Dear colleague,

An oxygen plasma with electrons 50 times hotter than its negative ions, and with a negative-ion to electron density ratio of 2 in its bulk, surrounds a negatively biased spherical probe and sits next to a fold. At a bulk ratio of 2.040 the marginal Bohm condition gains further solutions for the composition of the sheath edge. Below I derive the threshold for such folds, the limits on either side, and the numbers for this plasma.

\section*{Premises and the relation}

Temperatures are in energy units. The potential $\phi$ is zero in the bulk, far from the absorbing probe, and falls towards the probe, and $\psi=-e\phi/T_e\ge 0$. I write $\gamma=T_e/T_-$ and $\alpha=n_-/n_e$, with subscript $0$ in the bulk and $s$ at the sheath edge. Throughout, $\gamma>1$. The premises are:
\begin{itemize}
\item electrons and negative ions obey Boltzmann relations, $n_e=n_{e0}e^{-\psi}$ and $n_-=n_{-0}e^{-\gamma\psi}$;
\item positive ions are cold, singly charged, start from rest in the bulk and fall radially inward in steady flow without collisions or ionisation, so their speed is $u=c_s\sqrt{2\psi}$ with $c_s=\sqrt{T_e/M}$;
\item the presheath is quasineutral, $n_+=n_e+n_-$, apart from a thin layer wherever the quasineutral solution breaks down before the sheath edge.
\end{itemize}
The positive-ion flux density is then
\begin{equation}
\Gamma=n_{e0}c_s\,F(\psi),\qquad F=\sqrt{2\psi}\left(e^{-\psi}+\alpha_0e^{-\gamma\psi}\right).
\label{flux}
\end{equation}
The sheath edge is placed at the marginal Bohm condition, where at fixed flux the positive and negative charge densities respond equally to a change of potential. This is the condition $dF/d\psi=0$, or
\begin{equation}
\frac{1}{2\psi_s}=\frac{1+\gamma\alpha_s}{1+\alpha_s}
\quad\Longrightarrow\quad
\psi_s=\frac{1+\alpha_s}{2(1+\gamma\alpha_s)} .
\label{bohm}
\end{equation}
The Boltzmann relations give $\alpha_s=\alpha_0e^{-(\gamma-1)\psi_s}$, hence
\begin{equation}
\alpha_0=\alpha_s\exp\left[\frac{(\gamma-1)(1+\alpha_s)}{2(1+\gamma\alpha_s)}\right].
\label{main}
\end{equation}

\section*{Dimensional analysis}

The seven quantities $T_e$, $T_-$, $M$, $n_{e0}$, $n_{-0}$, $e\phi_s$ and $u_s$ involve mass, length and time. They form four independent groups: $\gamma$, $\alpha_0$, $\psi_s$ and $u_s/c_s$. The first two are inputs, so $\alpha_s$ depends on $\alpha_0$ and $\gamma$ alone. Multiplying both bulk densities by one factor changes $\Gamma$ by that factor and leaves $\alpha_s$ as it was. The ion mass enters through $c_s$ and drops out of \eqref{main}.

\section*{One shape parameter, and the threshold}

Measure $\alpha_s$ on a logarithmic scale about $1/\gamma$ by setting $x=\ln(\gamma\alpha_s)$. Since $\gamma\alpha_s/(1+\gamma\alpha_s)^2=\tfrac14\cosh^{-2}(x/2)$, differentiating \eqref{main} gives
\begin{equation}
\frac{d\ln\alpha_0}{d\ln\alpha_s}=1-\frac{K}{\cosh^2(x/2)},\qquad K=\frac{(\gamma-1)^2}{8\gamma}.
\label{slope}
\end{equation}
Integration from $x=0$, where $\alpha_s=1/\gamma$, yields
\begin{equation}
\ln\frac{\alpha_0}{\alpha_m}=x-2K\tanh\frac{x}{2},\qquad
\alpha_m=\frac1\gamma\exp\left(\frac{\gamma^2-1}{4\gamma}\right).
\label{canon}
\end{equation}
Apart from the shifts of the two logarithmic axes, the curve depends on $K$ alone.

The slope \eqref{slope} is smallest at $x=0$, where it equals $1-K$. For $K\le1$ the bulk ratio rises strictly with $\alpha_s$, and each $\alpha_0$ has one $\alpha_s$. For $K>1$ the curve turns back, and an interval of $\alpha_0$ has three. The condition $K>1$ reads $\gamma^2-10\gamma+1>0$, which for $\gamma>1$ means
\begin{equation}
\gamma>\gamma_c=5+\sqrt{24},
\end{equation}
or $\gamma>$ 9.899. The premise $\gamma>1$ matters: $K$ is unchanged by $\gamma\to1/\gamma$, so folds also appear for $\gamma<5-\sqrt{24}$, with the electrons as the colder negative species.

The folds lie at $\cosh^2(x/2)=K$, that is, at
\begin{equation}
\alpha_\pm=\frac{\gamma^2-6\gamma+1\pm(\gamma-1)\sqrt{\gamma^2-10\gamma+1}}{4\gamma^2}.
\label{folds}
\end{equation}
The corresponding bulk ratios bound the three-valued interval:
\begin{equation}
\alpha_{\rm lo}=\alpha_me^{-\Delta},\quad \alpha_{\rm up}=\alpha_me^{\Delta},\quad
\Delta=2\sqrt{K(K-1)}-2\,{\rm arcosh}\sqrt K .
\label{window}
\end{equation}
The larger edge value $\alpha_+$ belongs to the lower limit $\alpha_{\rm lo}$.

The curve for $\gamma=$ 20 rises, falls and rises again, so a horizontal line between its two folds meets it three times. Plotted is the bulk ratio $\alpha_0$ from \eqref{main} against the edge ratio $\alpha_s$, with $\gamma$ held fixed at 5, $\gamma_c$ and 20. The curve for $\gamma=$ 5 rises throughout, and the one for $\gamma_c$ levels off at a single point.

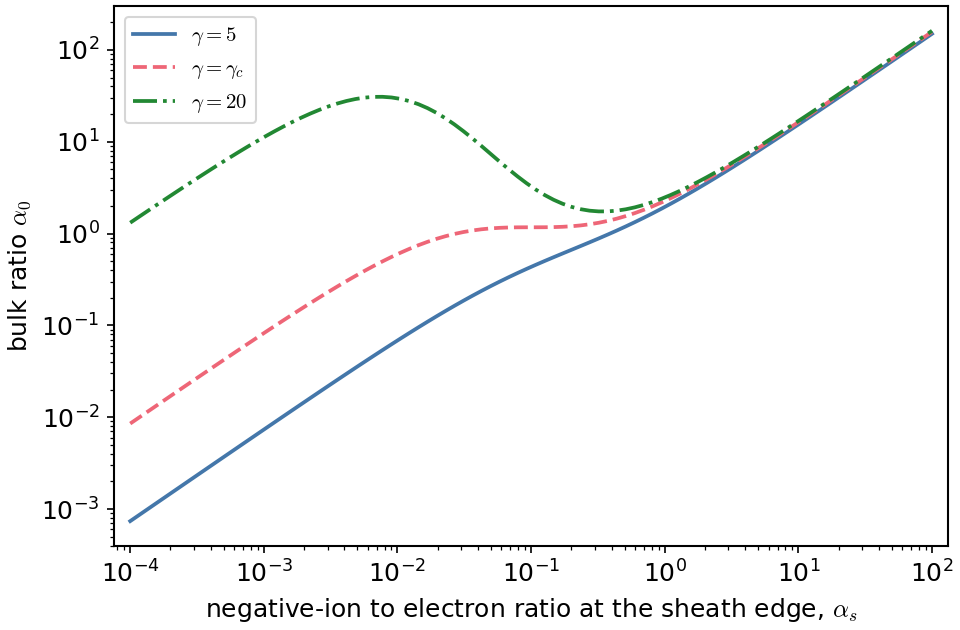

\section*{Small and large electronegativity}

For $\alpha_s\to0$ at fixed $\gamma$, expansion of \eqref{main} gives $\alpha_0=\alpha_se^{(\gamma-1)/2}[1-\tfrac12(\gamma-1)^2\alpha_s+\dots]$. Inverted, this is
\begin{equation}
\alpha_s=\varepsilon\left[1+\tfrac12(\gamma-1)^2\varepsilon+O(\varepsilon^2)\right],\qquad \varepsilon=\alpha_0e^{-(\gamma-1)/2}.
\label{small}
\end{equation}
The ions enter the sheath with $\psi_s\to\tfrac12$ and $u_s\to c_s$.

For $\alpha_s\to\infty$, expansion in $1/\alpha_s$ gives $\alpha_0=e^{\beta}[\alpha_s+2\beta^2+O(1/\alpha_s)]$ with $\beta=(\gamma-1)/(2\gamma)$, so that
\begin{equation}
\alpha_s=\alpha_0e^{-\beta}-2\beta^2+O(1/\alpha_0).
\label{large}
\end{equation}
Here $\psi_s\to1/(2\gamma)$ and $u_s\to\sqrt{T_-/M}$: the negative ions set the speed.

The relative corrections reach one at $\alpha_s=2/(\gamma-1)^2$ and at $\alpha_s=2\beta^2$. For large $\gamma$ these crossovers tend to $2/\gamma^2$ and $\tfrac12$, the leading values of $\alpha_-$ and $\alpha_+$ in \eqref{folds}. Each asymptotic branch therefore ends near its own fold. For $K<1$ there is one smooth crossover, centred at $\alpha_0=\alpha_m$, with the steepest response $d\ln\alpha_s/d\ln\alpha_0=1/(1-K)$.

\section*{Small and large temperature ratio}

Let $\gamma=1+\delta$ with $\delta\to0$. The exponent in \eqref{main} becomes $\tfrac12\delta-\tfrac12\delta^2\alpha_s/(1+\alpha_s)+O(\delta^3)$, and to this order $\alpha_s$ may be replaced by $\alpha_0$ in the second term:
\begin{equation}
\ln\frac{\alpha_s}{\alpha_0}=-\frac{\delta}{2}+\frac{\delta^2}{2}\,\frac{\alpha_0}{1+\alpha_0}+O(\delta^3).
\end{equation}
The two terms are equal in size at $\delta=(1+\alpha_0)/\alpha_0$. For $\alpha_0=$ 2 this crossover is at $\gamma=$ 2.50.

For $\gamma\to\infty$ at fixed $\alpha_s$,
\begin{equation}
\ln\alpha_0=\ln\alpha_s+\frac{1+\alpha_s}{2\alpha_s}-\frac{(1+\alpha_s)^2}{2\alpha_s^2\gamma}+O(\gamma^{-2}).
\label{hot}
\end{equation}
The first two terms have their minimum at $\alpha_s=\tfrac12$. A shift of the minimum changes its height at second order, so the third term may be evaluated at $\tfrac12$:
\begin{equation}
\alpha_{\rm lo}=\tfrac12e^{3/2}\left[1-\frac{9}{2\gamma}+O(\gamma^{-2})\right].
\label{lo}
\end{equation}
The same argument at the other fold, with $\alpha_s=2/\gamma^2$ inserted in \eqref{main}, gives
\begin{equation}
\alpha_{\rm up}=\frac{2}{\gamma^2}\,e^{(\gamma-3)/2}\left[1+\frac4\gamma+O(\gamma^{-2})\right].
\label{up}
\end{equation}
The lower limit saturates, while the upper one grows exponentially.

If $\alpha_0>\tfrac12e^{3/2}$, the largest root tends to the solution $a>\tfrac12$ of $\alpha_0=a\,e^{(1+a)/(2a)}$. Linearising \eqref{hot} about $a$ gives its correction,
\begin{equation}
\alpha_s=a+\frac{(1+a)^2}{(2a-1)\gamma}+O(\gamma^{-2}).
\end{equation}
If $\alpha_0<\tfrac12e^{3/2}$, the exponentially small root \eqref{small} is the one that remains as $\gamma\to\infty$.

Both fold positions rise with $\gamma$. At a fold the derivative with respect to $\alpha_s$ vanishes, leaving
\begin{equation}
\frac{d\ln\alpha_0}{d\gamma}=\frac{(1+\alpha_s)^2}{2(1+\gamma\alpha_s)^2}>0 .
\end{equation}
A bulk ratio between the threshold value $\alpha_m(\gamma_c)=(5-\sqrt{24})e^{\sqrt6}$, which is 1.17, and the saturation value $\tfrac12e^{3/2}$, which is 2.24, is thus three-valued in a finite interval of $\gamma$. It enters when $\alpha_{\rm up}$ passes it and leaves when $\alpha_{\rm lo}$ does.

\section*{Close to the threshold}

Put $K=1+\kappa$ with $0<\kappa\ll1$. Near $\gamma_c$, $\kappa=\sqrt6\,(\gamma-\gamma_c)/(2\gamma_c)$ to first order. Expanding \eqref{window} gives the logarithmic half-width of the three-valued interval,
\begin{equation}
\Delta=\tfrac43\kappa^{3/2}\left[1-\tfrac{3}{10}\kappa+O(\kappa^2)\right].
\end{equation}
At $\kappa=0$, \eqref{canon} reduces to $\ln(\alpha_0/\alpha_m)=x^3/12-x^5/120+\dots$. The edge composition then follows a cube root, $x\simeq[12\ln(\alpha_0/\alpha_m)]^{1/3}$, with an infinite slope at $\alpha_0=\alpha_m$.

Above the threshold each fold is a square root. Near the lower limit,
\begin{equation}
\ln\frac{\alpha_s}{\alpha_+}\simeq\pm\left[\frac{2\ln(\alpha_0/\alpha_{\rm lo})}{\sqrt{1-1/K}}\right]^{1/2},
\end{equation}
because the second derivative of \eqref{canon} at that fold is $\sqrt{1-1/K}$.

\section*{Which root is the probe's sheath edge}

$F$ vanishes at $\psi=0$ and for $\psi\to\infty$. With three distinct roots its stationary points are therefore a maximum, a minimum and a maximum. Since $\alpha$ falls as $\psi$ rises, the first maximum belongs to the largest $\alpha_s$. At distance $r$ from the probe's centre, conservation of the positive ions makes $r^2F$ constant, so $F$ rises from zero in the bulk as the ions converge on the probe. Differentiation gives $d\psi/dr=-2F/(r\,dF/d\psi)$. Hence $\psi$ rises continuously inward from zero until $dF/d\psi$ vanishes at the first maximum, where the gradient diverges and the quasineutral solution breaks down.

The probe's sheath can start at a root $\psi_s$ if the field stays real from there to the probe. I take the sheath to be thin compared with $r$, with zero field at its edge, and the probe to be more negative than all the roots. With $F_s=F(\psi_s)$, the integrated Poisson equation gives the field $E$ as
\begin{equation}
\frac{\varepsilon_0E^2}{2n_{e0}T_e}=S(\psi)=\int_{\psi_s}^{\psi}\frac{F_s-F(\psi')}{\sqrt{2\psi'}}\,d\psi' ,
\label{sheath}
\end{equation}
so $S$ must be positive from the edge to the probe. The minimum of $F$ is excluded, since $F>F_s$ just beyond it. The second maximum is allowed, since $F<F_s$ everywhere beyond it. The first maximum is the edge if it passes this test. If it fails, the breakdown there is a thin layer within the presheath, and the edge is the second maximum.

\section*{Numbers for the oxygen plasma}

At $\gamma=$ 50 the shape parameter is $K=$ 6.00, well defined above threshold. The folds are at $\alpha_+=$ 0.439 and $\alpha_-=$ 9.11 × 10⁻⁴. The three-valued interval runs from $\alpha_{\rm lo}=$ 2.040 to $\alpha_{\rm up}=$ 1.40 × 10⁷. The expansions \eqref{lo} and \eqref{up} give 2.039 and 1.39 × 10⁷.

The bulk ratio 2 lies below this interval and has one root. Raising it by 2.0 per cent reaches the fold. The table compares it with a neighbouring value, 2.1, which has three roots. Energies and speeds use an assumed electron temperature of 3 eV and an ion mass of 32 amu for O$_2^+$, which give $c_s=$ 3010 m/s.

\begin{center}
\begin{tabular}{lllll}
$\alpha_0$ & $\alpha_s$ & $\psi_s$ & $T_e\psi_s$ (eV) & $u_s$ (m/s)\\
\hline
2 & 4.58 × 10⁻¹¹ & 0.500 & 1.50 & 3010\\
2.1 & 0.570 & 0.0266 & 0.0798 & 694\\
2.1 & 0.344 & 0.0369 & 0.111 & 817\\
2.1 & 4.81 × 10⁻¹¹ & 0.500 & 1.50 & 3010\\
\end{tabular}
\end{center}

At $\alpha_0=$ 2 the edge is the single root in the first row, with a scaled flux density $F=$ 0.607. At $\alpha_0=$ 2.1 the first maximum is the second row, with $F=$ 0.353. Integrated from there to the potential of the last row, \eqref{sheath} gives $S=$ −0.107. This is negative, so the first maximum cannot be the probe's sheath edge. The edge is the second maximum, in the last row, with $F=$ 0.607. Crossing the fold thus adds two roots but leaves the probe's sheath edge almost free of negative ions, with the entrance energy and the flux density of the positive ions nearly unchanged.

Temperature moves the plasma across the same fold. At $\alpha_0=$ 2, three roots exist for $\gamma$ between 12.1 and 41.7. With the assumed $T_e$ held fixed, warming the negative ions from 60 meV to 72.0 meV brings the plasma to the fold without any change in its bulk composition.